## Appendix: Methyl addition and the growth rate of diamond

### Model and conventions

A diamond film grows in a DC arc jet. Square brackets denote number concentrations in the gas at the growing surface. Of the $n_s$ surface sites per unit area, a fraction $h$ is terminated by hydrogen, a fraction $\theta$ is open and a fraction $m$ carries an adsorbed methyl group, so that $h+\theta+m=1$. Five steps act on the sites:

1. Atomic hydrogen opens a terminated site, at rate $k_1[\mathrm{H}]$ per terminated site.
2. Atomic hydrogen closes an open site, at rate $k_2[\mathrm{H}]$ per open site.
3. Methyl adsorbs on an open site, at rate $k_3[\mathrm{CH_3}]$ per open site.
4. Adsorbed methyl desorbs and leaves an open site, at rate $k_4$.
5. Adsorbed methyl is incorporated, at rate $k_5[\mathrm{H}]$. This adds one carbon atom to the film and leaves an open site.

Methyl is the sole carrier of carbon to the film, and no carbon is etched away. The surface is in a steady state, with $n_s$ constant. The film has $n_d$ atoms per unit volume, and $G$ is its growth rate in thickness per unit time.

The gas is ideal. At the surface its pressure is 25 torr and its temperature 1200 K, which gives a total concentration $n=P/(k_BT)$ of 2.01 × 10¹⁷ cm⁻³. The feed contains a mole fraction $x_{\mathrm{in}}$ of 2 % methane. The remaining inputs are assumed parameters of a model film and its gas, so the calculated rates belong to this model.

| Assumed parameter | Value |
|---|---|
| Mole fraction of H at the surface | 3 % |
| Mole fraction of CH₃ at the surface | 0.05 % |
| $r=k_2/k_1$ | 6 |
| $k_3$ | 1.5 × 10⁻¹¹ cm³/s |
| $k_4$ | 1.5 × 10⁵ s⁻¹ |
| $k_5$ | 5 × 10⁻¹¹ cm³/s |
| $n_s$ | 1.5 × 10¹⁵ cm⁻² |
| $n_d$ | 1.8 × 10²³ cm⁻³ |

### Wrong attempt: inlet methane as the growth species

**This derivation is wrong, and so is its result.**

*Line 1.* The carbon enters the reactor as methane. The concentration that feeds step 3 is therefore taken to be

$$C_{\mathrm{in}}=x_{\mathrm{in}}\,n .$$

*Line 2.* In the steady state, adsorption balances desorption and incorporation:

$$k_3C_{\mathrm{in}}\theta_w=(k_4+k_5[\mathrm{H}])\,m_w .$$

*Line 3.* Opening and closing of sites balance, so $h_w=r\theta_w$. The sum of the three fractions then gives

$$\theta_w=\left(1+r+\frac{k_3C_{\mathrm{in}}}{k_4+k_5[\mathrm{H}]}\right)^{-1}.$$

*Line 4.* The incorporated carbon per unit area and time is $n_sk_5[\mathrm{H}]m_w$. Division by $n_d$ gives

$$G_w=\frac{k_3n_s}{n_d}\,\theta_w\,\frac{C_{\mathrm{in}}[\mathrm{H}]}{[\mathrm{H}]+k_4/k_5}\qquad\text{(wrong)}.$$

With $C_{\mathrm{in}}$ equal to 4.02 × 10¹⁵ cm⁻³, the wrong growth rate is 1700 µm/h.

### The symptom

The film cannot take up more carbon than methyl brings to it. For methyl of mass $m_M$ = 15 amu whose incident molecules have a Maxwell distribution at temperature $T$, the arrival rate per unit area is

$$J=[\mathrm{CH_3}]\int_0^\infty v\sqrt{\frac{m_M}{2\pi k_BT}}\;e^{-m_Mv^2/(2k_BT)}\,dv=[\mathrm{CH_3}]\sqrt{\frac{k_BT}{2\pi m_M}} .$$

Here $v$ is the velocity component towards the surface. The model gives $J$ = 3.27 × 10¹⁸ cm⁻² s⁻¹, whereas the wrong rate requires $n_dG_w$ = 8.48 × 10¹⁸ cm⁻² s⁻¹. The film would have to incorporate 2.59 carbon atoms for each methyl radical that strikes it.

The formula shows the same contradiction without numbers. It does not contain $[\mathrm{CH_3}]$, so it predicts growth even when no methyl is present at the surface.

### The faulty line

The fault is in line 1. The constant $k_3$ belongs to the encounter of an open site with a methyl radical, so it must multiply the concentration of methyl at the surface. The inlet methane concentration counts a different species at a different place. Lines 2 to 4 apply the balances correctly to this wrong concentration.

### Mended derivation

Let $C=[\mathrm{CH_3}]$ be the methyl concentration at the surface. Methyl adsorbs at the rate $n_sk_3C\theta$ per unit area. An adsorbed group is still present after a time $t$ with probability $e^{-(k_4+k_5[\mathrm{H}])t}$, so the probability that it is eventually incorporated is

$$p=\int_0^\infty k_5[\mathrm{H}]\,e^{-(k_4+k_5[\mathrm{H}])t}\,dt=\frac{k_5[\mathrm{H}]}{k_4+k_5[\mathrm{H}]}=\frac{[\mathrm{H}]}{[\mathrm{H}]+k_4/k_5}.$$

Each incorporated group adds one atom, and $n_dG=n_sk_3C\theta\,p$. Hence

$$\boxed{G=\frac{k_3n_s}{n_d}\,\theta\,\frac{[\mathrm{CH_3}][\mathrm{H}]}{[\mathrm{H}]+k_4/k_5}}$$

The open fraction follows from the site balances. Steps 1 and 2 give $h=r\theta$, and steps 3 to 5 give $m=k_3C\theta/(k_4+k_5[\mathrm{H}])$. Since the fractions add up to one,

$$\theta=\left(1+r+\frac{k_3C}{k_4+k_5[\mathrm{H}]}\right)^{-1}.$$

Two consequences follow:

- When $[\mathrm{H}]\to\infty$ at fixed $C$, every adsorbed group is incorporated, and $G\to k_3n_sC/[n_d(1+r)]$.
- At fixed $[\mathrm{H}]$, differentiation gives $\partial\ln G/\partial\ln C=1-m$. The growth rate is thus less than proportional to methyl by an amount set by the methyl coverage.

In the model, $[\mathrm{CH_3}]$ is 1.01 × 10¹⁴ cm⁻³ and $[\mathrm{H}]$ is 6.04 × 10¹⁵ cm⁻³. These give $\theta$ = 0.143, $p$ = 0.668 and

$$G=\text{43.2 µm/h},$$

which is several tens of micrometres per hour. The film now incorporates 6.60 % of the arriving methyl, so the carbon budget is respected.

### Size of the error

Division of the wrong rate by the mended one leaves

$$\frac{G_w}{G}=\frac{C_{\mathrm{in}}}{[\mathrm{CH_3}]}\,\frac{\theta_w}{\theta}.$$

The concentration ratio is 40 and the ratio of open fractions is 0.982. The slip therefore overstates the growth rate by a factor of 39.3. The second ratio is below one because the excess carbon supply in the wrong attempt covers more sites with methyl.

A fit can hide this error. In both expressions $k_3$ and the carbon concentration enter solely as a product. If $k_3$ is adjusted until the wrong expression reproduces $G$, the fitted constant is

$$k_3'=k_3\,\frac{[\mathrm{CH_3}]}{C_{\mathrm{in}}},$$

or 3.75 × 10⁻¹³ cm³/s in the model. The rate then agrees wherever $[\mathrm{CH_3}]/C_{\mathrm{in}}$ has the same value, but the constant is wrong by the full concentration ratio.

A change in methyl at constant feed exposes the fit. If $[\mathrm{CH_3}]$ is halved while $x_{\mathrm{in}}$, $n$ and $[\mathrm{H}]$ stay fixed, the mended law lowers the growth rate to 50.0 % of its former value. The fitted wrong expression leaves it unchanged.

The plot below shows the growth rates and the arrival limit $J/n_d$ against the methyl mole fraction at the surface, with the feed held at 2 % methane, atomic hydrogen at 3 %, and the pressure and temperature of the model. The mended rate rises with methyl and stays below the arrival limit, while the wrong rate is flat and exceeds that limit below a methyl fraction of 0.130 %. The fitted wrong expression is flat too, and it meets the mended law only at the fraction of 0.05 % for which it was adjusted.

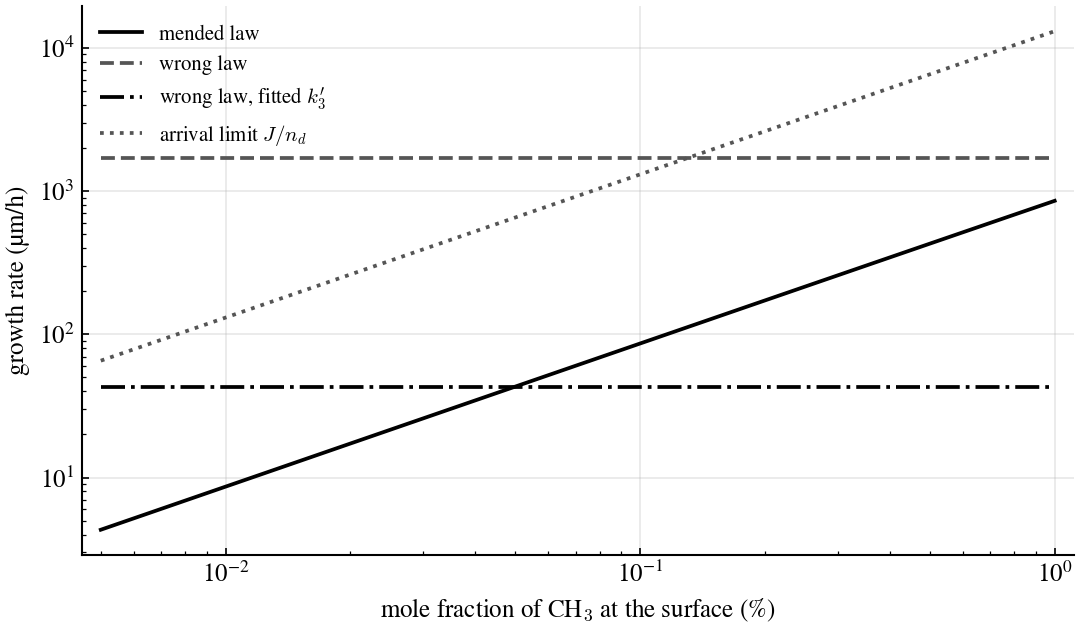

